CONSTRICTION RESISTANCE OF A PLASTICALLY LOADED OHMIC MICROCONTACT

The main line

Two bodies of the same metal, of resistivity ρ, touch at one circular spot of radius a. A force F presses them together, and the asperity yields fully at hardness H. Then

(A) R = ρ/(2a)
(B) F = πa²H
(C) R = (ρ/2) √(πH/F)

The comments below supply the steps behind these three lines.

Comment 1, at "two bodies touch": the premises

Each body fills a half-space, the upper one z > 0 and the lower one z < 0. The plane z = 0 insulates, except on the disc r < a, where the metals join without any film. Here r is the distance from the z axis. The resistivity is uniform, the current is steady, and Ohm's law holds at each point: j = −∇φ/ρ, with φ the electric potential.

Far from the spot, φ tends to +U/2 in the upper body and to −U/2 in the lower one. The current I counts as positive when it flows downward, and R = U/I.

Steady current means ∇·j = 0. With uniform ρ this becomes ∇²φ = 0 in both bodies. No current enters the insulating part of the plane, so ∂φ/∂z = 0 on both of its faces for r > a. On the disc, φ and ∂φ/∂z are continuous.

Two conditions on growth complete the problem. At large distance d from the spot, φ differs from its far value by at most a constant times 1/d, and |∇φ| is at most a constant times 1/d². At small distance δ from the rim of the disc, φ stays bounded and |∇φ| is at most a constant times 1/√δ.

Comment 2, at "R is found from one side": the reduction

Put V = U/2. Suppose a function ψ(r, z) is known for z > 0 that is harmonic, equals V on the disc, has ∂ψ/∂z = 0 on the plane for r > a, and falls to zero far away. Define

φ = U/2 − ψ(r, z) for z > 0,
φ = −U/2 + ψ(r, −z) for z < 0.

On the disc both expressions give φ = 0, so φ is continuous there. The slope ∂φ/∂z is −∂ψ/∂z, taken at z = 0+, from either side, so the current is continuous too. The far values are right. Thus φ solves the whole problem if ψ also meets the growth conditions, and the spot is an equipotential in this solution.

Comment 3, at "the spot is an equipotential": no second solution

Let χ be the difference of two solutions with the same U. Take a large ball of radius D about the spot, and remove a thin tube of radius ε around the rim. Since χ is harmonic, ∇·(χ∇χ) = |∇χ|², and the divergence theorem turns the volume integral of |∇χ|² into surface integrals of χ ∂χ/∂n.

• On the insulating faces ∂χ/∂n = 0.
• The two faces of the disc have opposite outward normals, so their terms cancel.
• On the far surface the area grows as D², while χ ∂χ/∂n falls at least as 1/D³. The term vanishes as D → ∞.
• On the tube the area is proportional to ε, χ is bounded, and the gradient grows no faster than 1/√ε. The term vanishes as ε → 0.

Hence ∇χ = 0 everywhere, and χ is constant. Its far value is zero, so χ = 0. The equipotential spot is therefore a consequence of the premises and no extra assumption.

Comment 4, at "the potential of a disc is": a function that can be checked by hand

For z > 0 take

ψ(r, z) = (V/π) ∫ ds / √w(s), s from −a to a,
w(s) = r² + (z + is)² = r² + z² − s² + 2izs,

with the square root whose real part is positive. This choice is smooth for z > 0. The imaginary part of w vanishes at s = 0 alone, and there w = r² + z² > 0, so w never meets the negative real axis or zero. Reversing the sign of s turns w into its complex conjugate, so ψ is real.

To see that ψ is harmonic, write Z = z + is. Then ∂/∂z acts as ∂/∂Z, and

(∂²/∂r² + (1/r) ∂/∂r) w^(−1/2) = −2w^(−3/2) + 3r² w^(−5/2),
∂²/∂z² w^(−1/2) = −w^(−3/2) + 3Z² w^(−5/2).

The sum is −3w^(−3/2) + 3(r² + Z²) w^(−5/2). It vanishes because r² + Z² = w.

Comment 5, at "which equals V on the disc": the limit z → 0+

The modulus factorises:

|w| = |r − s + iz| · |r + s + iz| ≥ |r² − s²|.

So the integrand is bounded by |r² − s²|^(−1/2), which is integrable in s for r > 0, r ≠ a. The limit may therefore be taken under the integral sign.

For |s| < r the root tends to √(r² − s²). For s > r it tends to +i√(s² − r²), and for s < −r to −i√(s² − r²). The contributions from s and −s with |s| > r cancel. What remains is

r < a: ψ = (V/π) ∫ ds/√(r² − s²), s from −r to r, which equals V;
r > a: ψ = (V/π) ∫ ds/√(r² − s²), s from −a to a, which equals (2/π) V arcsin(a/r).

The first line is the required value on the disc. The centre r = 0 follows by continuity, since the gradient found next is bounded there.

Comment 6, at "the current density at the spot is": the gradient

The integrand depends on z and s through z + is, so ∂/∂z = −i ∂/∂s. The s integral of the z derivative is then done at once:

∂ψ/∂z = −i(V/π) [1/√w(a) − 1/√w(−a)] = (2/π) V Im[1/√w(a)].

Let z → 0+. For r > a the root is real, and ∂ψ/∂z = 0 as required. For r < a the root tends to i√(a² − r²), and

−∂ψ/∂z = (2/π) V/√(a² − r²).

The radial derivative uses d/dZ [Z/√(r² + Z²)] = r²/(r² + Z²)^(3/2) and gives

∂ψ/∂r = −(2/π) (V/r) Im[(z + ia)/√w(a)].

The growth conditions can now be read off. We have |w(a)| = δ · |r + a + iz| ≥ aδ, where δ is the distance to the rim, so both derivatives grow at most as 1/√δ. That growth is integrable, so ψ is bounded near the rim. Near the axis the imaginary part in the radial derivative is of order r², so no singularity arises from the factor 1/r.

Far away w(s)/d² → 1 uniformly in s, which gives ψ → 2aV/(πd). The derivatives of the integrand are of order 1/d², so the gradient has the required decay as well.

Comment 7, at "R = ρ/(2a)": one side, then two

The downward current density through the spot is

J(r) = −(1/ρ) ∂ψ/∂z = (2/(πρ)) V/√(a² − r²).

Integrate over rings of area 2πr dr:

I = (4/ρ) V ∫ r dr/√(a² − r²), r from 0 to a, = 4aV/ρ.

The potential difference V between one far region and the spot thus belongs to a resistance V/I = ρ/(4a). The same current crosses the other body with the same difference V. The two sides are in series:

R = U/I = 2(V/I) = ρ/(2a).

This is line (A). The formula ρ/(4a) counts one body, and ρ/(2a) counts both.

Comment 8, at "R = ρ/(2a)": a check at the centre

A point source of current i on the surface of a half-space spreads it over hemispheres of area 2πd². The density is i/(2πd²), and integration of ρ times this density from d to infinity gives the potential ρi/(2πd). Add the sources J(r) 2πr dr over the disc and evaluate their sum at the centre, where d = r:

ψ(centre) = ∫ ρJ(r) dr = (2/π) V ∫ dr/√(a² − r²) = V, r from 0 to a.

The current density found in comment 7 reproduces the spot potential from which it came.

Comment 9, at "current through the spot": why I/(πa²) may not be used as a uniform density

Let the density be uniform, J₀ = I/(πa²). At a point of the disc at radius r, use polar coordinates centred on that point. The area element divided by distance is then a length element times an angle element, and the sum over sources is the angular integral of the distance to the rim:

∫ [−r cos θ + √(a² − r² sin²θ)] dθ = 4a E(m), θ from 0 to 2π, m = r²/a².

Here E(m) is the complete elliptic integral of the second kind with parameter m. Comment 8 supplies the factor ρJ₀/(2π), so the potential is (2ρJ₀a/π) E(m). Since E(0) = π/2 and E(1) = 1, the centre lies higher than the rim by the factor π/2. This contradicts the equipotential spot.

The power dissipated on one side is the integral of potential times current density, that is, I times the mean potential over the disc. The mean over area is the integral over m from 0 to 1, and ∫E dm = 4/3. The power divided by I² is therefore 8ρ/(3π²a). Its ratio to ρ/(4a) is 32/(3π²) = 1.081. At equal current, the uniform density dissipates more than the true one by this factor.

Comment 10, at "constriction": where the voltage falls

On the axis r = 0, and the root is z + is. The integral in comment 4 becomes

ψ(0, z) = (2/π) V arctan(a/z).

Ideal voltage probes on the axis at heights +z and −z then read 2[V − ψ(0, z)]. Divided by I, this is

R(z) = (ρ/(πa)) arctan(z/a).

As z → ∞ it tends to ρ/(2a). At z = a it equals ρ/(4a), so half of the axial voltage falls within one spot radius of the plane. Nine tenths fall within z = a tan(9π/20) = 6.31 a.

Comment 11, at "F = πa²H": which area, which hardness

H denotes the load divided by the projected contact area, both taken while the load acts. Full yield means that the mean pressure over the spot has reached H. The projected area of a circular spot is πa², and force balance gives F = πa²H. The pressure need not be uniform, because its mean alone enters.

Further premises stand behind this line. F is the whole compressive force carried by the spot, with no adhesive part. The contact is on its first loading, so the spot has not been formed by a larger earlier force. The whole mechanical spot conducts. For the electrical problem, the surfaces beside the spot are replaced by the plane z = 0.

A hardness may also be defined with the sloping area of a pyramidal indent. If each face makes the angle θ with the axis, the projected area is sin θ times the face area. Load over face area is then H_s = H sin θ, and H = H_s/sin θ belongs in line (B). Using H_s unconverted would multiply the calculated R by √(sin θ), which makes it too small for θ below a right angle.

Comment 12, at "R = (ρ/2)√(πH/F)": substitution and scaling

Line (B) gives a = √(F/(πH)), the positive root being the radius. Put it into line (A):

R = ρ/(2a) = (ρ/2) √(πH/F).

The unit is right: H/F has the unit 1/m², so its root times ρ is in ohms. For small independent changes,

dR/R = dρ/ρ + (1/2) dH/H − (1/2) dF/F.

A fourfold force halves R. For a chosen R the force follows as F = πHρ²/(4R²). Neither the elastic modulus nor the original curvature of the asperity appears, since full yield fixes the area through F and H.

Comment 13, at "one circular spot": what n spots would do

Let n equal spots share F equally, all fully yielded at the same H. Each carries F/n and has the radius a/√n, so the total area is unchanged. Let the spacing grow without limit at fixed n. By comment 8 the potential that one spot produces at another tends to zero, and the spots become independent parallel resistors. Each has the resistance √n · ρ/(2a), and together they have

R_n = R/√n.

Force and hardness thus fix the total area, while the resistance also depends on how that area is divided.

Comment 14, at "yields fully": a test against the elastic state

Take as a further premise that no contact carries a mean pressure above H. An elastic trial state can then be ruled out. For a smooth spherical crown of radius R_c on a flat of the same isotropic solid, Hertz's frictionless small-contact theory gives

a_e³ = 3FR_c/(4E*), E* = E/(2(1 − ν²)), p_e = F/(πa_e²),

with Young's modulus E, Poisson's ratio ν and mean pressure p_e. If p_e > H, the elastic state breaks the premise and the crown must yield. This test excludes the elastic state; that yield is full remains a premise of line (B).

Since a_e = √(F/(πp_e)), the resistance of the rejected elastic spot would be

R_e = ρ/(2a_e) = R √(p_e/H).

To obtain E* from the constants of a hexagonal crystal, average the stiffness over all orientations at common strain (Voigt's average). Rotation leaves two sums unchanged:

A = 2C11 + C33 + 2C12 + 4C13,
B = 2C11 + C33 + 4C44 + 2C66, C66 = (C11 − C12)/2.

An isotropic solid with bulk modulus κ and shear modulus G has A = 9κ and B = 3κ + 10G. Equating the sums gives κ = A/9 and G = (3B − A)/30. With E = 9κG/(3κ + G) and ν = (3κ − 2G)/(6κ + 2G),

E* = 2G(3κ + G)/(3κ + 4G).

Comment 15, at "for example": a ruthenium-type relay contact

A model relay closes with F = 20 µN. Its contact metal has an assumed resistivity of 100 Ω·nm and an assumed hardness of 10 GPa. The resistance below therefore belongs to the model and is no measured value of ruthenium.

Spot radius: a = √(F/(πH)) = 25.2 nm.
Resistance of one side: ρ/(4a) = 0.991 Ω.
Resistance of the contact: R = (ρ/2)√(πH/F) = 1.98 Ω.

By comment 10, nine tenths of the axial voltage fall within 159 nm of the contact plane on either side.

For the elastic test, the model takes the constants of hcp ruthenium compiled by Mehl (1996): C11 = 563, C12 = 188, C13 = 168, C33 = 624 and C44 = 181 GPa. They give κ = 311 GPa, G = 192 GPa and E* = 254 GPa. The crown radius is assumed to be 100 nm.

The elastic trial state would have a_e = 18.1 nm and p_e = 19.5 GPa. This pressure exceeds the assumed hardness, so the elastic state is ruled out. Its resistance would have been R_e = 2.76 Ω. With full yield as the premise, the model contact has R = 1.98 Ω.

Full yield gives a lower resistance than the elastic trial state at forces above 2.71 µN, where p_e exceeds H, and a higher one below. The figure shows R and R_e against the force, with ρ = 100 Ω·nm, H = 10 GPa, R_c = 100 nm and E* = 254 GPa held fixed. To the right of the marked force the elastic state is ruled out; to the left this test does not exclude it, and full yield rests on the premise alone.

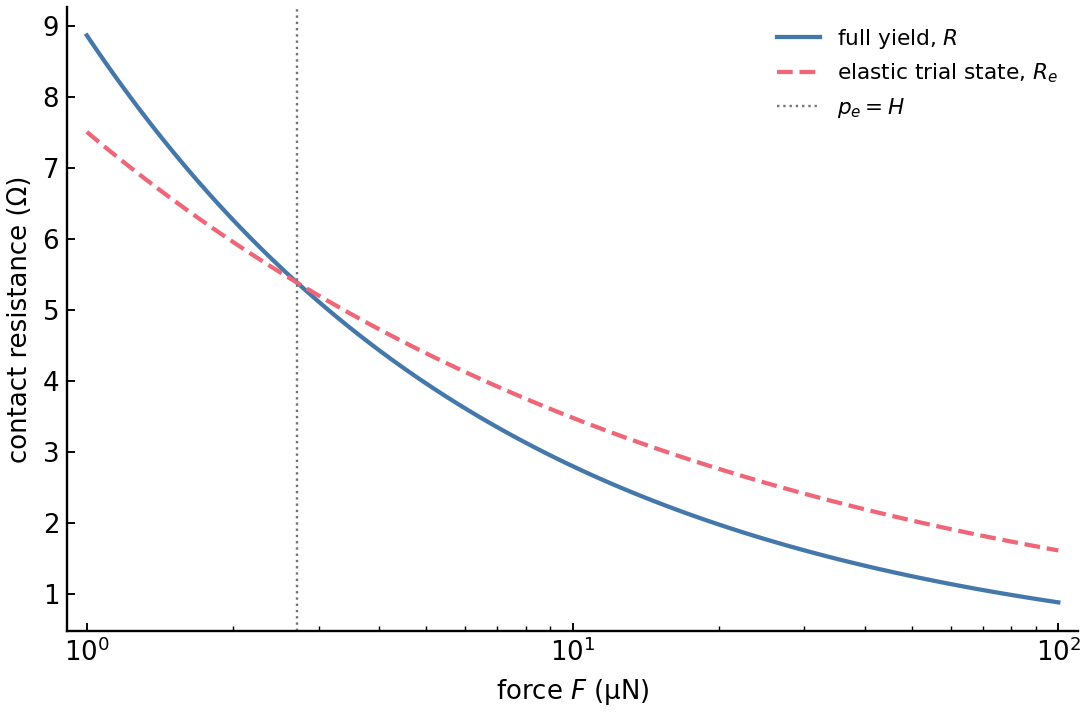

